# A sum rule for coupling many modes into one guide

## Conventions and claim

I consider a coupler that joins an input region, either free space or a multimode fibre, to a waveguide on a chip. I take it to be linear, time-invariant and passive, where passive means that it has no supply of power. Linearity and time invariance let me treat each frequency $\nu$ separately, with time dependence $e^{-2\pi i\nu t}$. All modes that enter one sum have the same frequency.

By a mode I mean one propagating field pattern with one polarisation. A single-mode guide therefore has one outgoing mode, and a guide that carries two polarisations has two. I take the regions in which the modes are defined to be lossless, with incoming and outgoing waves carrying their powers separately. Orthogonal means orthogonal in power, and I normalise the mode fields to unit power:

$$\frac14\int\left(\mathbf E_j^*\times\mathbf H_k+\mathbf E_k\times\mathbf H_j^*\right)\cdot\hat{\mathbf n}\,dA=\delta_{jk}.$$

The integral runs over the cross-section, and $\hat{\mathbf n}$ points along the direction of travel.

I pick any $N$ such modes on the input side and collect their amplitudes $a_j$ in a column $\mathbf a$, so that the incoming power is $\mathbf a^\dagger\mathbf a=\sum_j|a_j|^2$. I label the chosen outgoing guided mode 0. By linearity, the amplitude that these inputs drive in it is

$$b_0=\sum_{j=1}^N\kappa_ja_j=\boldsymbol\kappa\,\mathbf a, \tag{1}$$

where $\boldsymbol\kappa$ is a row of complex coefficients. When mode $j$ is lit alone, the fraction of its power that reaches mode 0 is $\eta_j=|\kappa_j|^2$. The sum rule to be proved is

$$G\equiv\sum_{j=1}^N\eta_j\le1. \tag{2}$$

I call light of total power $P$ incoherent and equally spread over the $N$ modes if its ensemble averages obey

$$\langle a_ja_k^*\rangle=\frac PN\,\delta_{jk}. \tag{3}$$

The second claim is that such light enters mode 0 with efficiency

$$\eta_{\rm inc}=\frac GN\le\frac1N. \tag{4}$$

It suffices to treat finite $N$. For a countably infinite set of modes the partial sums of the $\eta_j$ are non-decreasing and each obeys (2), so their limit obeys it too.

## Route 1: energy conservation for a matched input

### Passivity as an inequality

Here I express passivity by saying that the driven outgoing power, summed over all channels, cannot exceed the incoming power. Mode 0 is one of the outgoing channels, and the others carry non-negative power. Hence

$$|\boldsymbol\kappa\,\mathbf a|^2\le\mathbf a^\dagger\mathbf a\quad\text{for every }\mathbf a. \tag{5}$$

Lighting one mode at a time gives $\eta_j\le1$ for each $j$, and so $G\le N$. To sharpen this I apply (5) to a superposition.

### The matched input

If $G=0$, the sum rule holds already. Otherwise I define a column $\mathbf u$ by

$$u_j=\frac{\kappa_j^*}{\sqrt G},\qquad \mathbf u^\dagger\mathbf u=\frac1G\sum_j|\kappa_j|^2=1.$$

I send in $\mathbf a=\sqrt P\,\mathbf u$, which carries power $P$. The phase of each input cancels the phase of its coefficient, so all the terms of (1) add in phase:

$$b_0=\sqrt{\frac PG}\,\sum_j|\kappa_j|^2=\sqrt{PG}.$$

The guided power is $PG$. Inequality (5) now reads $PG\le P$, which proves (2). The coefficients do not depend on the light sent in, so the bound holds for the coupler whatever its actual illumination.

### What the coupler accepts

The definition of $\mathbf u$ gives $\boldsymbol\kappa=\sqrt G\,\mathbf u^\dagger$. For a general input the guided power is therefore

$$|b_0|^2=\mathbf a^\dagger\boldsymbol\kappa^\dagger\boldsymbol\kappa\,\mathbf a=G\,|\mathbf u^\dagger\mathbf a|^2. \tag{6}$$

The matrix $\boldsymbol\kappa^\dagger\boldsymbol\kappa=G\,\mathbf u\mathbf u^\dagger$ has one eigenvalue $G$, with eigenvector $\mathbf u$, and $N-1$ eigenvalues equal to zero. The guide thus accepts one superposition of the inputs and receives nothing from the $N-1$ superpositions orthogonal to it. By the Cauchy–Schwarz inequality, $|\mathbf u^\dagger\mathbf a|^2\le\mathbf a^\dagger\mathbf a$, so $G$ is the highest efficiency that any coherent input in these modes can reach.

Another orthonormal basis for the same inputs consists of the columns of a unitary matrix $W$. Its coefficients form the row $\boldsymbol\kappa W$, whose squared norm is $\boldsymbol\kappa WW^\dagger\boldsymbol\kappa^\dagger=G$. A change of basis therefore redistributes the efficiencies and leaves their sum fixed.

### Fluctuating light

I describe fluctuating light by its coherence matrix $\rho=\langle\mathbf a\mathbf a^\dagger\rangle$, which is Hermitian and positive semidefinite, with trace $P$. Averaging (6) gives

$$\langle|b_0|^2\rangle=G\,\mathbf u^\dagger\rho\,\mathbf u\le G\,\rho_{\max}\le\rho_{\max}, \tag{7}$$

where $\rho_{\max}$ is the largest eigenvalue of $\rho$. The first inequality follows by expanding $\mathbf u$ in eigenvectors of $\rho$, which turns $\mathbf u^\dagger\rho\,\mathbf u$ into a weighted mean of the eigenvalues.

Condition (3) says that $\rho$ is $P/N$ times the identity. Then $\mathbf u^\dagger\rho\,\mathbf u=P/N$ for every unit vector, the guided power is $GP/N$, and (4) follows. A lossless mixer placed before the coupler replaces $\rho$ by $W\rho W^\dagger$, which is the same matrix, so it leaves this efficiency unchanged.

If the guide has $M$ outgoing modes, I apply (4) to each and add the powers. Since the total cannot exceed $P$ either,

$$\eta_{\rm inc}^{(M)}\le\min\left(1,\frac MN\right). \tag{8}$$

### The bound can be reached

I take a reflectionless coupler with $N$ inputs, $N$ outputs and the transmission matrix

$$U_{kj}=\frac{1}{\sqrt N}\,e^{2\pi i\,k(j-1)/N},\qquad k=0,\dots,N-1,\quad j=1,\dots,N.$$

The geometric sum $\sum_k e^{2\pi i\,k(j'-j)/N}$ equals $N$ for $j'=j$ and vanishes otherwise. Thus $U$ is unitary, and the coupler is lossless. Its row $k=0$ has $\eta_j=1/N$ for every input, so $G=1$ and (4) holds with equality. Taking $M\le N$ of its outputs as the guided modes gives equality in (8).

The same coupler, fed with the in-phase amplitudes $a_j=\sqrt{P/N}$, delivers $b_0=\sqrt P$. Equal powers in the inputs are therefore compatible with complete coupling, and the factor $1/N$ in (4) needs the vanishing cross-correlations in (3).

## Route 2: the second law of thermodynamics

I start again from (1), without using (5) or the matched input. The illumination is now thermal, and the constraint is the Clausius statement: heat cannot pass from a colder body to a hotter one with no other change.

### Thermal power in one mode

I take a length $L$ of a lossless uniform guide with periodic boundary conditions along its axis. For one transverse mode the allowed propagation constants $\beta$ are spaced by $2\pi/L$. With group velocity $v_g=2\pi\,d\nu/d\beta$, the number of oscillators travelling in one direction in an interval $d\nu$ is

$$\frac{L}{2\pi}\,d\beta=\frac{L}{v_g}\,d\nu.$$

At temperature $T$ an oscillator holds $n$ photons with probability proportional to $e^{-n\xi}$, where $\xi=h\nu/k_BT$, with $h$ the Planck constant and $k_B$ the Boltzmann constant. Its mean photon number is

$$\bar n=\frac{\sum_{n\ge0}ne^{-n\xi}}{\sum_{n\ge0}e^{-n\xi}}=\frac1{e^\xi-1}.$$

Counting energy above the ground state, I find an energy per unit length of $h\nu\,\bar n\,d\nu/v_g$. This energy travels at $v_g$, so the power per unit frequency is

$$p(\nu,T)=\frac{h\nu}{e^{h\nu/k_BT}-1}. \tag{9}$$

The group velocity has cancelled, and neither the refractive index nor the cross-section appears. A fibre mode and a chip mode at the same temperature therefore carry the same spectral power, which increases strictly with $T$.

For free space I impose periodic boundary conditions across the beam as well. Each propagating transverse wave vector and polarisation is then one mode, and the same count applies with $v_g$ the axial component of the group velocity.

### Thermal powers add

The field energy is a sum over independent oscillators, so the thermal probability distribution is a product, with each phase uniformly distributed. Different modes are therefore uncorrelated, and their matrix of spectral correlations is $p$ times the identity. A unitary change of basis preserves this matrix, so the statement holds for whichever $N$ orthonormal modes I have picked.

When I square (1) and average, the cross terms vanish. The $N$ inputs deliver to mode 0 the spectral power

$$\sum_{j,k}\kappa_j\kappa_k^*\,p(\nu,T)\,\delta_{jk}=G(\nu)\,p(\nu,T). \tag{10}$$

### Two bodies joined by the coupler

I hold the coupler at temperature $T$ and surround it with a black enclosure at the same temperature. The enclosure fills the $N$ inputs with thermal light and absorbs whatever is scattered or reflected into it.

I end mode 0 on a black load at temperature $T_L$. The load absorbs mode 0 without reflection and emits thermal light into its backward-running partner. This pair of waves is the load's sole contact with the rest of the system, and any further modes of the guide end on the enclosure. In front of the load I put a lossless filter that transmits a band $B$ completely and reflects all other frequencies, so that heat is exchanged within $B$.

Within that band the load emits $p(\nu,T_L)$ and receives three contributions:

- The $N$ inputs supply $G\,p(\nu,T)$, by (10).
- The coupler returns a fraction $r\ge0$ of the load's own emission.
- The coupler's thermal emission and the remaining incoming modes together supply a spectral power $q\ge0$, independent of $T_L$.

I take the emissions of the enclosure, the coupler and the load to be mutually uncorrelated, so these powers add. The net rate at which the load gains heat is

$$\dot Q=\int_B\left[G\,p(\nu,T)+q-(1-r)\,p(\nu,T_L)\right]d\nu. \tag{11}$$

### Applying the second law

I first choose $T_L>T$. In the steady state no work is done and the coupler does not change, so any heat gained by the load comes from bodies at the lower temperature $T$. The Clausius statement requires $\dot Q\le0$. Dropping the non-negative terms $q$ and $r\,p(\nu,T_L)$ from (11) leaves

$$\int_B\left[G(\nu)\,p(\nu,T)-p(\nu,T_L)\right]d\nu\le0.$$

This holds for every band. I assume that $G(\nu)$ is continuous, so an integrand that was positive at one frequency would be positive over some band and would violate the inequality there. At each frequency, then,

$$G\le\frac{p(\nu,T_L)}{p(\nu,T)}=\frac{e^{\xi}-1}{e^{\xi T/T_L}-1}\qquad\text{for every }T_L>T. \tag{12}$$

The left side does not depend on the load temperature. Letting $T_L$ fall towards $T$ sends the right side to 1, and I obtain $G\le1$, which is (2).

The $N$ thermal inputs bring in $Np$ and deliver $Gp$ to the guide, so their efficiency is $G/N\le1/N$. By (1), the mean guided power is fixed by the correlations $\langle a_ja_k^*\rangle$ and is proportional to their common scale. Any light obeying (3) has the thermal correlations up to that scale and so has the same efficiency, which proves (4).

### The size of a violation, and the full balance

For a hypothetical coupler with $G>1$, I define $T_*$ by $p(\nu,T_*)=G\,p(\nu,T)$. Solving with (9) gives

$$T_*=\frac{\xi\,T}{\ln\left[1+(e^\xi-1)/G\right]}. \tag{13}$$

The logarithm is smaller than $\xi$, so $T_*>T$. Behind a narrow enough filter, a load at any temperature between $T$ and $T_*$ would draw heat from its colder surroundings.

For a coupler that obeys the second law, I can also choose $T_L<T$, which requires $\dot Q\ge0$. Since (11) is continuous in $T_L$, it must vanish at $T_L=T$ for every band. With $r$ and $q$ continuous in frequency, this gives

$$G+r+\frac{q}{p(\nu,T)}=1. \tag{14}$$

In equilibrium mode 0 thus carries the spectral power $p$, and $G$ is the share of it that comes from the $N$ chosen inputs.

## A multimode fibre facing a silicon nitride coupler

I take a fibre with 100 guided modes, polarisations included, at a wavelength $\lambda$ of 1.55 µm, and fill it according to (3). By (4), a silicon nitride coupler that meets my premises puts at most 1.0 % of the power into one guided mode, a loss of at least 20.0 dB. If its guide carries two polarisations, (8) raises the ceiling to 2.0 %, a loss of at least 17.0 dB. Collecting half of the light requires at least 50 guided modes on the chip.

At a temperature of 300 K this wavelength has $\xi$ = 30.9. A coupler that took every fibre mode completely into one guided mode would have $G=N$. By (13) it would pass heat from surroundings at 300 K to a load at any temperature up to 352 K.

### A model for the individual efficiencies

I model the fibre by a square core with an assumed side $d$ of 35 µm and scalar fields that vanish on its walls. In this model the power product of two fields is their overlap integral. With the origin on the axis, the modes are $\phi_l(x)\phi_m(y)$, where

$$\phi_m(x)=\sqrt{\frac2d}\,\sin\left[m\pi\left(\frac xd+\frac12\right)\right],\qquad m=1,2,\dots$$

I count a mode as guided if its transverse wave number $\pi\sqrt{l^2+m^2}/d$ is below $2\pi\,\mathrm{NA}/\lambda$, with an assumed numerical aperture NA of 0.19. The condition is $l^2+m^2<(2d\,\mathrm{NA}/\lambda)^2$, whose right side is 73.6. It admits 50 patterns, each with two polarisations, which makes up the 100 modes.

I model the coupler as accepting one centred field $g(x)g(y)$ in one polarisation. Here $g(x)=\sqrt{2/w}\,\cos(\pi x/w)$ for $|x|<w/2$ and is zero outside, with $w\le d$. The coupler passes the power in this field to the guide with an assumed transmission $\tau$ of 0.8, which includes any loss at the facet. The efficiencies below belong to this model.

For the accepted polarisation $\kappa_{lm}=\sqrt\tau\,c_lc_m$, with $c_m=\int g\,\phi_m\,dx$, and for the other polarisation the coefficients vanish. The even part of $\phi_m$ is $\sqrt{2/d}\,\sin(m\pi/2)\cos(m\pi x/d)$. Integrating its product with $g$ and writing $s=w/d$, I get

$$c_m=\frac{4\sqrt s}{\pi}\,\sin\frac{m\pi}{2}\;\frac{\cos(m\pi s/2)}{1-m^2s^2},$$

with the limit understood at $ms=1$. Even indices give zero, so at most 13 of the fibre modes contribute to $G=\tau\sum c_l^2c_m^2$, where the sum runs over the guided patterns. For four assumed widths I find:

| $w$ (µm) | Fundamental mode, $\eta_{11}$ | Sum $G$ | Incoherent efficiency $G/N$ (%) |
|---|---|---|---|
| 3 | 0.0153 | 0.180 | 0.180 |
| 6 | 0.0601 | 0.523 | 0.523 |
| 10 | 0.159 | 0.767 | 0.767 |
| 20 | 0.504 | 0.798 | 0.798 |

Between the last two rows the efficiency for the fundamental mode rises by a factor of 3.17, while the incoherent efficiency rises by a factor of 1.04. Bessel's inequality for the orthonormal fibre modes gives $G\le\tau$ at every width. At $w=d$ the accepted field is the fundamental mode itself, so $\eta_{11}=G=\tau$, and the incoherent efficiency reaches the model's ceiling of 0.80 %.

How far does widening the accepted field help incoherent light, compared with light in the fundamental mode? I plot $G$ and $\eta_{11}$ against $w$, holding $d$ = 35 µm, $\tau$ = 0.8 and $N$ = 100 fixed. The sum $G$, which sets the incoherent efficiency $G/N$, is already 0.767 at $w$ = 10 µm and then levels off at $\tau$, below the sum rule's limit of 1, whereas $\eta_{11}$ keeps rising and reaches $\tau$ only at $w=d$.

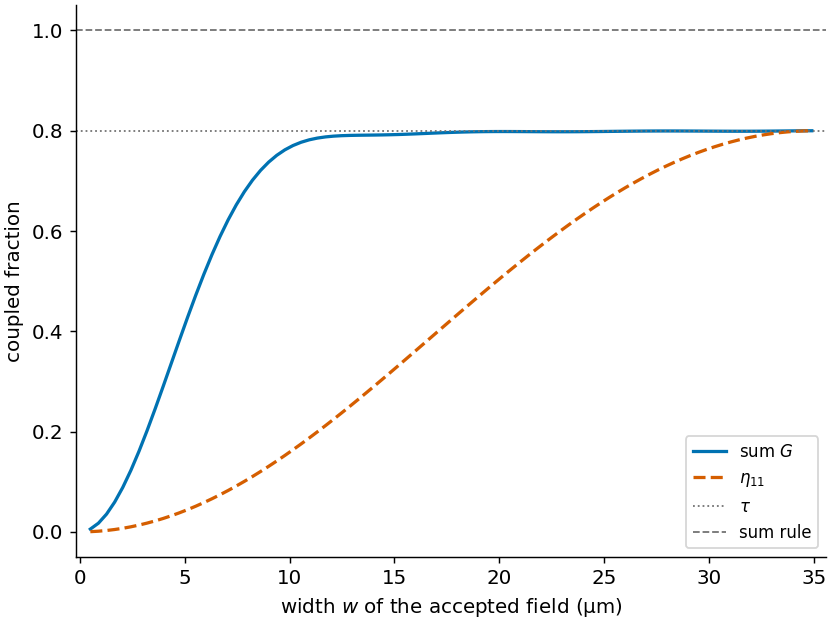

## What each route assumes

**Both routes** assume a linear, time-invariant coupler and inputs that are orthogonal in power and share one frequency. Both count each polarisation as a separate mode, and both need condition (3) to pass from the sum rule to the bound $1/N$. Neither equates a forward coefficient with a backward one, so the result holds for non-reciprocal couplers as well.

Orthogonality cannot be dropped. For a coupler with $G=1$, take the two unit inputs $\mathbf u$ and $\mathbf u\cos\theta+\mathbf u_\perp\sin\theta$, where $\mathbf u_\perp$ is a unit vector orthogonal to $\mathbf u$. By (6) their efficiencies sum to $1+\cos^2\theta$, which exceeds 1 whenever the two inputs overlap.

The common frequency cannot be dropped either. A lossless two-input interferometer with delay $\Delta$ and coefficients $\kappa_{1,2}=(1\pm e^{2\pi i\nu\Delta})/2$ has $\eta_1=\cos^2(\pi\nu\Delta)$ and $\eta_2=\sin^2(\pi\nu\Delta)$. These sum to 1 at each frequency, yet $\eta_1(\nu_1)+\eta_2(\nu_2)=2$ when $\nu_1\Delta$ is an integer and $\nu_2\Delta$ is half an odd integer.

**Route 1** assumes that the driven output power does not exceed the input power for any coherent superposition of the inputs. It needs no temperature, no photon statistics and no information about neighbouring frequencies. It identifies the input that attains the efficiency $G$, and through (7) it bounds the coupling of light with any coherence matrix.

**Route 2** assumes that the coupler can sit in a steady state at one temperature with no work supplied, and that the Clausius statement applies. It uses thermal statistics for the modes, uncorrelated emission from separate bodies, black terminations, a backward partner for mode 0, a lossless filter and continuity in frequency. It requires no control of the input phases, and through (14) it assigns the shortfall $1-G$ to back-reflection, thermal emission and the remaining inputs.

Equation (14) implies the tighter bound $G+r\le1$. Route 1 gives the same bound when I add the backward partner of mode 0 to the list of inputs, since that wave is orthogonal to the others and reaches mode 0 with efficiency $r$.